Two-sided bounds on the capacitance of a spacer with an arbitrary void

Statement to be proved

A spacer fills the region 0 < x < s between two flat electrodes of area A, and its sides are insulated. Its permittivity ε(x, y, z) describes a solid that contains a void of any shape. Under premises P1 to P5 below, its capacitance C obeys

C_L ≤ C ≤ C_U,   (1)

C_L = ∫_A dA / (∫₀ˢ dx/ε),

C_U = 1 / [∫₀ˢ dx / (∫_A ε dA)].

Premises and conventions

P1. Geometry. The spacer Ω consists of the points with 0 < x < s and with (y, z) in a bounded, connected plane region with a piecewise smooth edge. The letter A denotes both this region and its area. The area element is dA = dy dz, the volume element is dτ = dx dA, and e_x is the unit vector along x. An integral over dτ extends over all of Ω.

P2. Material. The medium is linear, local and isotropic. In SI units D = εE and E = −∇φ, where φ is the static potential and ε is the absolute permittivity. The function ε is measurable and lies between two positive constants. A void is a part of Ω in which ε has a different value from that of the solid. Its shape, its position and the number of its pieces are arbitrary.

P3. Electrodes. Two ideal conductors cover the end faces. The face x = 0 is held at φ = V > 0 and the face x = s at φ = 0.

P4. Charge. There is no free charge in the solid, in the void or on the wall of the void.

P5. Insulated sides. No electric flux crosses the side surface of Ω: D·n = 0 there, with n the outward normal.

The capacitance is C = Q/V, where Q is the free charge on the electrode at x = 0. Equalities between fields are understood up to sets of zero volume. Two abbreviations are used throughout:

S(x) = ∫_A ε dA,   T(y, z) = ∫₀ˢ dx/ε.   (2)

By P2 both are finite and bounded away from zero. In this notation C_L = ∫_A dA/T and 1/C_U = ∫₀ˢ dx/S.

Step 1. Gauss's law in integral form

Call η a test function if η and its gradient are square-integrable over Ω and η vanishes on both electrodes.

Take first a void with a smooth wall. By P4, ∇·D = 0 in each material, so ∇·(ηD) = D·∇η. Integrate this over the solid and over the void, and apply the divergence theorem to each. The surface terms vanish on the electrodes because η = 0, and on the sides by P5. On the wall of the void they cancel in pairs, because η and the normal component of D are continuous there while the two outward normals are opposite. What remains is

∫ D·∇η dτ = 0 for every test function η.   (3)

Equation (3) contains neither a derivative of ε nor a normal to the wall. For a void with tips, edges or a rough wall, it is taken as the meaning of P4 and P5.

Write φ as V(1 − x/s) plus a test function. Then (3) is a linear problem for that test function. Its bilinear form is bounded because ε is bounded above, and coercive by the lower bound on ε and the Poincaré inequality. The Lax–Milgram theorem therefore gives a unique solution. By linearity this solution is proportional to V, so C does not depend on V.

Step 2. Trial fields and an identity that links them

An admissible potential is a function ψ = V(1 − x/s) + η, with η any test function. It takes the prescribed values on the electrodes, but it need not satisfy Gauss's law.

An admissible flux density is a square-integrable vector field G that satisfies (3) in place of D. It has no sources and does not cross the sides, but G/ε need not be a gradient. The true fields φ and D are both admissible.

Let Φ(x) = ∫_A G_x dA be the flux of G through the plane at x. With a test function that depends on x alone, (3) becomes ∫₀ˢ Φ(x) η′(x) dx = 0. This holds for every such η that vanishes at both ends, so Φ is constant by the du Bois-Reymond lemma. The same flux Φ thus crosses every plane. For G = D this flux equals Q, since D_x is the surface charge density on the electrode at x = 0.

For any admissible pair, ∇ψ = −(V/s) e_x + ∇η. The term with ∇η drops out of the integral of G·∇ψ by (3), and ∫ G_x dτ = sΦ. Hence

−∫ G·∇ψ dτ = VΦ.   (4)

Step 3. The capacitance as an energy

Put G = D and ψ = φ in (4), and use D = −ε∇φ together with Q = CV:

∫ ε|∇φ|² dτ = ∫ (|D|²/ε) dτ = VQ = CV² = Q²/C.   (5)

Each member is twice the stored energy. The potential differs between the electrodes, so its gradient is not zero throughout Ω. The first integral is therefore positive, and so are C and Q.

Step 4. Every admissible potential gives an upper bound

Let ψ be admissible, and expand the weighted square of its departure from φ:

∫ ε|∇ψ − ∇φ|² dτ = ∫ ε|∇ψ|² dτ − 2∫ ε∇φ·∇ψ dτ + ∫ ε|∇φ|² dτ.

The middle integral is −∫ D·∇ψ dτ, which equals VQ = CV² by (4). The last integral is CV² by (5). Therefore

∫ ε|∇ψ|² dτ − CV² = ∫ ε|∇ψ − ∇φ|² dτ.   (6)

The right side cannot be negative, because ε > 0. This gives Dirichlet's principle,

C ≤ (1/V²) ∫ ε|∇ψ|² dτ,   (7)

with equality if and only if ∇ψ = ∇φ.

Step 5. The best potential that depends on x alone

Choose ψ = ψ(x), with ψ(0) = V and ψ(s) = 0. Its derivative is constant over each plane, so the integration over A acts on ε and produces S:

∫ ε|∇ψ|² dτ = ∫₀ˢ S ψ′² dx.

The boundary values require ∫₀ˢ ψ′ dx = −V. Write ψ′ as the product of ψ′√S and 1/√S. The Cauchy–Schwarz inequality then gives

V² ≤ (∫₀ˢ S ψ′² dx)(∫₀ˢ dx/S) = (1/C_U) ∫₀ˢ S ψ′² dx.

No potential of this family can thus bring the right side of (7) below C_U. The value C_U is reached when the two factors are proportional, that is, when Sψ′ is constant. The boundary values fix the constant:

ψ_U(x) = V − V C_U ∫₀ˣ dx′/S(x′),   ψ_U′ = −V C_U/S(x).   (8)

This function has a bounded derivative, equals V at x = 0, and vanishes at x = s by the definition of C_U. It is therefore admissible. Its integral is

∫₀ˢ S ψ_U′² dx = V² C_U² ∫₀ˢ dx/S = C_U V².

Insertion into (7) proves the upper bound:

C ≤ C_U.   (9)

A slice of thickness dx between two equipotential planes has the capacitance S/dx. The bound C_U is the series combination of all these slices.

Step 6. Every admissible flux density gives a lower bound

Let G be admissible and let it carry the true flux, Φ = Q. Expand the weighted square of its departure from D:

∫ (|G − D|²/ε) dτ = ∫ (|G|²/ε) dτ − 2∫ (G·D/ε) dτ + ∫ (|D|²/ε) dτ.

Since D/ε = −∇φ, the middle integral is −∫ G·∇φ dτ, which equals VQ = Q²/C by (4). The last integral is Q²/C by (5). Therefore

∫ (|G|²/ε) dτ − Q²/C = ∫ (|G − D|²/ε) dτ.   (10)

Again the right side cannot be negative. This gives Thomson's principle,

1/C ≤ (1/Q²) ∫ (|G|²/ε) dτ,   (11)

with equality if and only if G = D. An upper bound on 1/C is a lower bound on the positive quantity C.

Step 7. The best flux density that runs straight across

Choose G = g(y, z) e_x, with g square-integrable and ∫_A g dA = Q. To verify (3), integrate along x first:

∫ G·∇η dτ = ∫_A g(y, z) [η(s, y, z) − η(0, y, z)] dA = 0.

The field is thus admissible. No derivative of g has been taken, so g may jump from one line to the next, as it may at the outline of a void.

Since g is constant along each line, the integration over x acts on 1/ε and produces T:

∫ (|G|²/ε) dτ = ∫_A g² T dA.

Write g as the product of g√T and 1/√T. The Cauchy–Schwarz inequality gives

Q² ≤ (∫_A g² T dA)(∫_A dA/T) = C_L ∫_A g² T dA.

No field of this family can bring the right side of (11) below 1/C_L. That value is reached when gT is constant, and the total flux fixes the constant:

g_L(y, z) = Q / [C_L T(y, z)].   (12)

This function is bounded, and its integral over A is Q by the definition of C_L. Moreover

∫_A g_L² T dA = (Q²/C_L²) ∫_A dA/T = Q²/C_L.

Insertion into (11) gives 1/C ≤ 1/C_L, which is the lower bound:

C_L ≤ C.   (13)

A column of cross-section dA with insulated walls has the capacitance dA/T. The bound C_L is the parallel combination of all these columns.

Inequalities (9) and (13) together prove (1). No step has used a property of the void beyond P2, so the result holds for any void shape under P1 to P5.

Step 8. When the bounds are reached

Call ε separable if it is a product ε = α(x) β(y, z) of positive functions. In that case S = α ∫_A β dA and T = (1/β) ∫₀ˢ dx/α, so that

C_L = C_U = (∫_A β dA) / (∫₀ˢ dx/α).   (14)

The bounds coincide, and C equals their common value.

Conversely, suppose that C = C_U. By (6), ∇φ = ∇ψ_U, so D points along x and has the component D_x = εV C_U/S(x). For a field along x, equation (3) says that D_x does not depend on x. Then ε = S(x) D_x(y, z)/(V C_U), which is separable.

Suppose instead that C = C_L. By (10), D = g_L e_x, so ∇φ has no component along y or z. Because A is connected, φ depends on x alone. Then ε = g_L(y, z)/[−φ′(x)], which is again separable.

There are thus two cases. Either ε is separable and C_L = C = C_U, or it is not and C_L < C < C_U.

For a separable ε, the ratio of the permittivities on two lines parallel to x is independent of x. Consider a void of nonzero volume that lies in a uniform solid and touches neither the electrodes nor the sides. Compare a line that crosses the void with a line that misses it. The ratio is 1 where both lines are in the solid and differs from 1 where the first is in the void. Both inequalities are therefore strict for an enclosed void.

Step 9. An estimate with a guaranteed error

Define

C_est = 2C_L C_U/(C_L + C_U),   δ = (C_U − C_L)/(C_U + C_L).   (15)

The relative error C_est/C − 1 decreases as C increases. It equals δ at C = C_L and −δ at C = C_U. By (1), therefore,

|C_est − C| ≤ δ C.   (16)

Step 10. A uniform solid with an empty void

Let the void have the vacuum permittivity ε₀ and the solid the permittivity κε₀, with κ > 1. Without a void, (14) gives the capacitance

C₀ = κε₀A/s.

Let t(y, z) be the total length of void on the line through (y, z), and let a(x) be the total area of void in the plane at x. Each line has the length s − t in the solid, and each plane has the area A − a in the solid. Definitions (2) become

T = (s − t)/(κε₀) + t/ε₀ = [s/(κε₀)] [1 + (κ − 1)t/s],

S = κε₀(A − a) + ε₀a = κε₀A [1 − (1 − 1/κ)a/A].

The bounds take the form

C_L/C₀ = (1/A) ∫_A dA / [1 + (κ − 1)t/s],   (17)

C₀/C_U = (1/s) ∫₀ˢ dx / [1 − (1 − 1/κ)a/A].   (18)

The void enters through the two functions t and a. Moving it within the spacer without rotation shifts their arguments and leaves both integrals unchanged.

Now let f be the fraction of the volume that is void, so that ∫_A t dA = ∫₀ˢ a dx = fAs. Two further applications of the Cauchy–Schwarz inequality give

A² ≤ (∫_A T dA)(∫_A dA/T) = (A²/C₀) [1 + (κ − 1)f] C_L,

s² ≤ (∫₀ˢ S dx)(∫₀ˢ dx/S) = s² C₀ [1 − (1 − 1/κ)f] / C_U.

Combining these with (1) yields the chain

C_ser ≤ C_L ≤ C ≤ C_U ≤ C_par,   (19)

C_ser = C₀/[1 + (κ − 1)f],   C_par = C₀[1 − (1 − 1/κ)f].

A void that forms a full layer parallel to the electrodes is separable, and (14) gives C = C_ser for it. A void that forms a channel of constant cross-section parallel to x, from one electrode to the other, is also separable and gives C = C_par. The outer pair in (19) therefore cannot be improved from a knowledge of f and κ alone. Since C_par < C₀ for f > 0, every void of nonzero volume lowers the capacitance.

Step 11. Numerical illustration: a teardrop void in a nitride gate spacer

The model. The gate sidewall is the electrode at x = 0, and the facing contact is the electrode at x = s. The spacer has the height H along y and the depth W along z, so A = HW. All of the following are assumed parameters of a model spacer that obeys P1 to P5:

relative permittivity of the nitride, κ = 7;
thickness, s = 8 nm;
height, H = 40 nm;
depth, W = 50 nm;
height of the void, h = 24 nm;
greatest half-width of the void, b = 2 nm.

The void runs through the whole depth with a constant cross-section. Its bottom is at y = y₀, with 0 < y₀ < H − h. With u = (y − y₀)/h, it occupies the region

|x − s/2| < w,   w = (3√3/2) b (1 − u)√u,   0 < u < 1.   (20)

Near u = 0 the half-width w grows as √u, so the bottom is rounded. Near u = 1 it falls linearly to zero, so the flanks meet in a pointed tip. Since 2b < s and h < H, some lines parallel to x cross both void and solid while others miss the void. By the argument of Step 8, the bounds are strict.

The outline. Put u = (4/3) sin²χ, with χ running from 0 to π/3. Then du = (4/3) sin 2χ dχ, and (20) becomes

w = b (3 sin χ − 4 sin³χ) = b sin 3χ.

The half-width thus reaches its greatest value b at χ = π/6, where u = 1/3.

The length of void on a line. A line at the height y within the range of the void has t = 2w = 2b sin 3χ. All other lines have t = 0.

The area of void in a plane. Label a plane that cuts the void by |x − s/2| = b cos θ, with θ between 0 and π/2. It meets the outline where sin 3χ = cos θ, that is, at χ = π/6 ± θ/3. The identity sin²(μ + ν) − sin²(μ − ν) = sin 2μ sin 2ν gives the height ℓ between these two points:

ℓ = (4h/3) sin(π/3) sin(2θ/3) = (2h/√3) sin(2θ/3).   (21)

Such a plane has a = Wℓ. Planes with |x − s/2| > b have a = 0.

The void fraction. The cross-section of the void has the area

∫ 2w dy = 3√3 bh ∫₀¹ (1 − u)√u du = 3√3 bh (2/3 − 2/5) = (4√3/5) bh.

Hence f = (4√3/5) bh/(sH) = 0.208. The capacitance without the void is C₀ = 15.49 attofarads (aF).

The lower bound. Lines that miss the void make up the fraction 1 − h/H of A, and the integrand of (17) is 1 on them. For the other lines, dA/A = (h/H) du. With p = 2b(κ − 1)/s,

C_L/C₀ = 1 − h/H + (h/H) J_L,   (22)

J_L = ∫ (4/3) sin 2χ dχ / (1 + p sin 3χ), for χ from 0 to π/3.

Here h/H = 0.600 and p = 3. Numerical quadrature gives J_L = 0.3659, so that

C_L/C₀ = 0.6195,   C_L = 9.60 aF.

The upper bound. Planes that miss the void make up the fraction 1 − 2b/s of the thickness, and the integrand of (18) is 1 on them. The two halves of the void contribute equally, each with |dx| = b sin θ dθ. With m = (2/√3)(1 − 1/κ)h/H,

C₀/C_U = 1 − 2b/s + (2b/s) J_U,   (23)

J_U = ∫ sin θ dθ / [1 − m sin(2θ/3)], for θ from 0 to π/2.

The denominator is positive, because m sin(2θ/3) is at most (1 − 1/κ)h/H, which is less than 1. Here 2b/s = 0.500 and m = 0.594. Numerical quadrature gives J_U = 1.604, so that

C_U/C₀ = 0.7680,   C_U = 11.90 aF.

Comparison with the volume fraction. The outer members of (19) are C_ser = 6.90 aF and C_par = 12.73 aF. Using the shape of the void narrows this interval by a factor of 2.5. A uniform spacer with the volume-averaged permittivity has the capacitance C_par, and so it overstates the capacitance of the model by at least 7.0 percent.

All four bounds fall from C₀ as the teardrop void widens, but C_L falls much less than C_ser, so the shape of the void narrows the interval mainly from below. The curves show the bounds of (19), divided by C₀, against the half-width b at fixed κ = 7, s = 8 nm and h/H = 0.600. The true capacitance lies between the two inner curves, and the vertical line marks the model void with b = 2 nm.

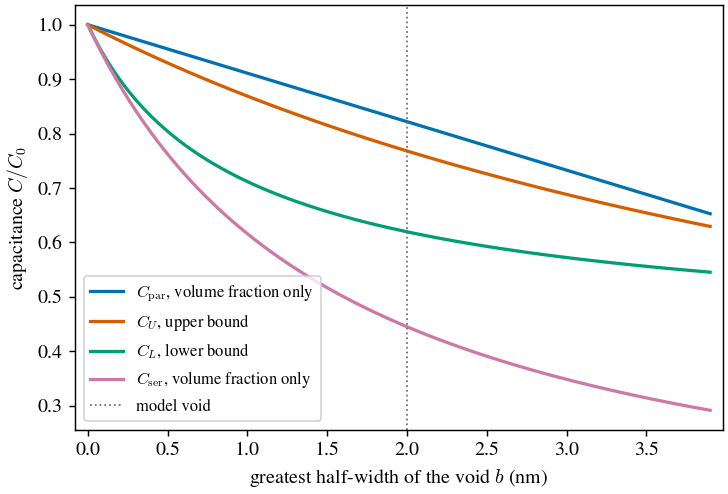

Result. The capacitance of the model spacer with the teardrop void lies in the interval

9.60 aF < C < 11.90 aF.

The void takes up 20.8 percent of the volume and lowers the capacitance by between 23.2 and 38.0 percent. By (15) and (16), the estimate C_est = 10.63 aF differs from the true capacitance of the model by at most 10.7 percent.